# Body-strip current threshold for single-event burnout

**Question.** An ion strike drives holes from the drift region into the p-body of a MOSFET. The holes flow sideways beneath the n⁺ source to the body contact. What hole current density turns on the parasitic n⁺–p–n transistor?

The burnout path treated here is the one triggered by this transistor. "Threshold" means the onset of its emitter injection. The later electrical and thermal runaway is not modelled.

## 1. Premises and conventions

**Geometry.** The body strip occupies $0\le x\le L$, with its contact at $x=0$. Nothing varies along the width direction. The n⁺ source covers the whole strip. No current passes through the end $x=L$.

**Transport.**

- The state is quasi-steady: charge storage in the strip is omitted.
- The potential $\varphi(x)$ is uniform over the strip thickness.
- The sheet resistance $R_s$ (ohms per square) is constant.
- Holes carry the lateral current, and that current obeys Ohm's law.

**Source of holes.** $J>0$ is the hole current per unit area entering the strip from the drift region. It is uniform in $x$ and includes any holes made by avalanche multiplication.

**Emitter.** The source metal shorts the n⁺ region to the body contact, and both are at zero potential. The local base–emitter voltage is therefore $\varphi(x)$. The electron current density injected by the emitter follows the model law

$$J_n(x)=J_{00}\exp\!\left[\frac{q\varphi(x)-E_g}{k_BT}\right],$$

with $E_g$ the band gap and $J_{00}$ a constant prefactor at fixed $T$.

**Turn-on criterion.** The emitter is on where $J_n$ reaches a chosen value $J_{on}<J_{00}$. Setting $J_n=J_{on}$ and taking the logarithm gives the turn-on voltage

$$V_{be}=\frac{E_g}{q}-\frac{k_BT}{q}\ln\frac{J_{00}}{J_{on}} .$$

**Hole loss.** Sections 2–4 omit holes lost from the strip into the emitter. Section 5 restores them and bounds their effect.

## 2. Lateral current

Let $K(x)$ be the lateral hole current per unit width, counted positive towards the contact (the $-x$ direction).

Balance for the slice from $x$ to $x+dx$: $K(x+dx)$ enters from the far side, $J\,dx$ enters from below, and $K(x)$ leaves towards the contact. Hence

$$K(x)=K(x+dx)+J\,dx\quad\Rightarrow\quad \frac{dK}{dx}=-J .$$

No current crosses the far end, so $K(L)=0$. Integration gives

$$K(x)=J(L-x).$$

The contact collects $K(0)=JL$, which is all the current that entered.

## 3. Potential and threshold

The current per unit width in the $+x$ direction is $-(1/R_s)\,d\varphi/dx$. Since $K$ is counted in the $-x$ direction,

$$\frac{d\varphi}{dx}=R_sK(x)=R_sJ(L-x).$$

With $\varphi(0)=0$,

$$\varphi(x)=R_sJ\left(Lx-\frac{x^2}{2}\right).$$

The slope is positive for $x<L$, so the largest forward bias is at the far end:

$$\varphi(L)=\frac{R_sJL^2}{2}.$$

Turn-on begins when $\varphi(L)=V_{be}$:

$$\boxed{J_{th}=\frac{2V_{be}}{R_sL^2}}$$

The corresponding current per unit width at the contact is

$$I'_{th}=J_{th}L=\frac{2V_{be}}{R_sL}.$$

**Scaling.** At fixed $R_s$ and $V_{be}$, halving $L$ multiplies $J_{th}$ by 4 and $I'_{th}$ by 2.

**Contacts at both ends.** With both contacts grounded, symmetry makes the lateral current vanish at $x=L/2$. Each half is then a one-contact strip of length $L/2$, and the threshold density becomes $8V_{be}/(R_sL^2)$.

## 4. Where the factor 2 comes from

Let the entering density be any $J(y)\ge0$. Then $K(x)=\int_x^L J(y)\,dy$, and

$$\varphi(L)=R_s\int_0^L\!dx\int_x^L\!J(y)\,dy .$$

Exchange the order of integration. For fixed $y$, the variable $x$ runs from 0 to $y$, so

$$\varphi(L)=R_s\int_0^L yJ(y)\,dy=R_sI'\bar y,$$

where $I'=\int_0^L J\,dy$ is the total current per unit width and $\bar y$ is the current-weighted mean distance from the contact.

Since $d\varphi/dx=R_sK\ge0$, the far end still has the largest bias. The threshold is $I'=V_{be}/(R_s\bar y)$.

- Uniform entry: $\bar y=L/2$, which reproduces $2V_{be}/(R_sL)$.
- Entry concentrated at the far end: $\bar y=L$, which halves the threshold current.

## 5. Bound on the omitted hole loss

Let $\ell(x)$ be the hole current density lost from the strip into the emitter. Assume $0\le\ell\le J_n$. The net entering density is $J-\ell$. Integrating $K$ from the contact to $x$, with the same exchange of order, gives

$$\varphi(x)=R_s\int_0^L\min(x,y)\,[J-\ell(y)]\,dy .$$

Raise $J$ slowly from zero. Let $J_*$ be its value when $\varphi$ first reaches $V_{be}$ anywhere.

**Lower bound.** Drop $-\ell\le0$ and use $\min(x,y)\le y$. Then $V_{be}\le R_sJ_*L^2/2$, so $J_*\ge J_{th}$.

**Upper bound.** At first contact with the criterion, $\varphi\le V_{be}$ along the whole strip, so $\ell\le J_n\le J_{on}$. Suppose $J_{on}<J_{th}$. Then $J_*-\ell>0$, the lateral current flows towards the contact, and the maximum of $\varphi$ is at $x=L$. Therefore

$$V_{be}=R_s\int_0^L y\,(J_*-\ell)\,dy\ \ge\ \frac{R_s(J_*-J_{on})L^2}{2}.$$

Together,

$$J_{th}\le J_*\le J_{th}+J_{on}\qquad (J_{on}<J_{th}).$$

The relative shift of the threshold is at most $J_{on}/J_{th}$.

## 6. Width of the injecting region

Return to the lossless profile and insert $J=J_{th}$:

$$\varphi(x)=V_{be}\left[1-\left(1-\frac{x}{L}\right)^2\right].$$

Define $u=qV_{be}/(k_BT)$. The emitter law becomes

$$J_n(x)=J_{on}\exp\!\left[-u\left(1-\frac{x}{L}\right)^2\right].$$

Define $L_{eff}$ as the length that would carry the same total electron current at uniform density $J_{on}$. With $s=1-x/L$,

$$L_{eff}=L\int_0^1e^{-us^2}ds=\frac{L}{2}\sqrt{\frac{\pi}{u}}\;\operatorname{erf}\!\sqrt u .$$

The injected electron current per unit width at threshold is $J_{on}L_{eff}$.

## 7. Numerical illustration

**Setting.** A planar SiC MOSFET rated at 1200 V, at 300 K. The rating does not appear in $J_{th}$: the hole density $J$ is prescribed, and $R_s$ is the strip's value during the strike.

| Quantity | Value | Status |
|---|---:|---|
| Band gap $E_g$ of 4H-SiC | 3.26 eV | compiled value, Deguchi 2016; temperature not stated, used here at the device temperature |
| Emitter prefactor $J_{00}$ | 10⁷ A/cm² | assumed |
| Turn-on density $J_{on}$ | 10 A/cm² | assumed |
| Body sheet resistance $R_s$ | 20000 Ω per square | assumed |
| Strip length $L$ | 2000 nm | assumed |

**Step 1: turn-on voltage.** The thermal voltage is $k_BT/q=$ 25.9 mV. The logarithmic term lowers the turn-on voltage below $E_g/q$ by 0.357 V, so

$V_{be}=$ 2.90 V.

**Step 2: threshold density.** From $J_{th}=2V_{be}/(R_sL^2)$,

$J_{th}=$ **7260 A/cm²**.

**Step 3: current per unit width.** From $I'_{th}=J_{th}L$,

$I'_{th}=$ 1.45 A/cm.

**Step 4: hole-loss bound.** Here $J_{on}<J_{th}$, so Section 5 applies. Hole loss into the emitter raises the threshold by at most 0.14 %.

**Step 5: injecting region.** The effective length is $L_{eff}=$ 167 nm, adjoining the end farthest from the contact.

Electron injection is confined to a narrow zone at the far end of the strip, although the potential rises gradually along the whole length. The curves show $\varphi/V_{be}$ and $J_n/J_{on}$ for the lossless profile at $J=J_{th}$, with $L=$ 2000 nm, $T=$ 300 K and $V_{be}=$ 2.90 V. The vertical line lies a distance $L_{eff}$ from the far end.

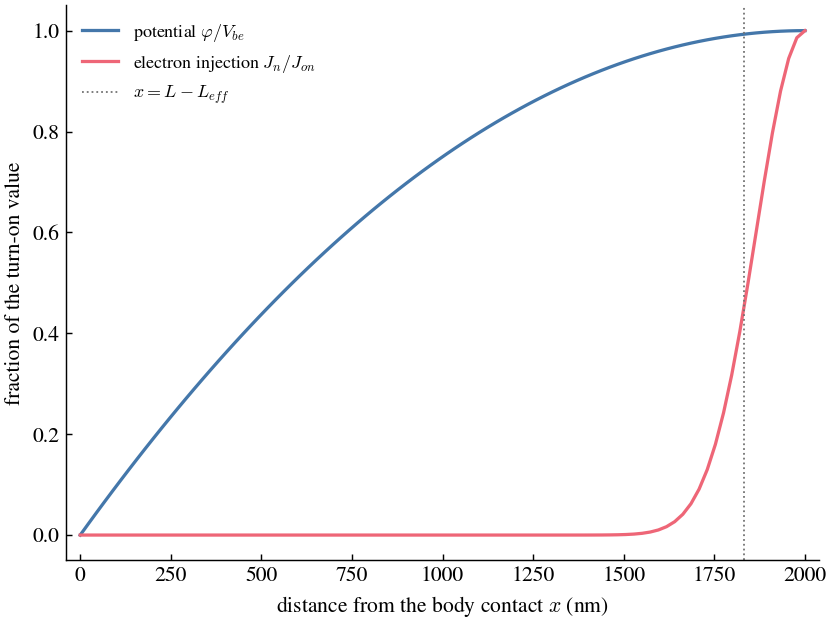

These currents and lengths belong to the model strip with the assumed parameters.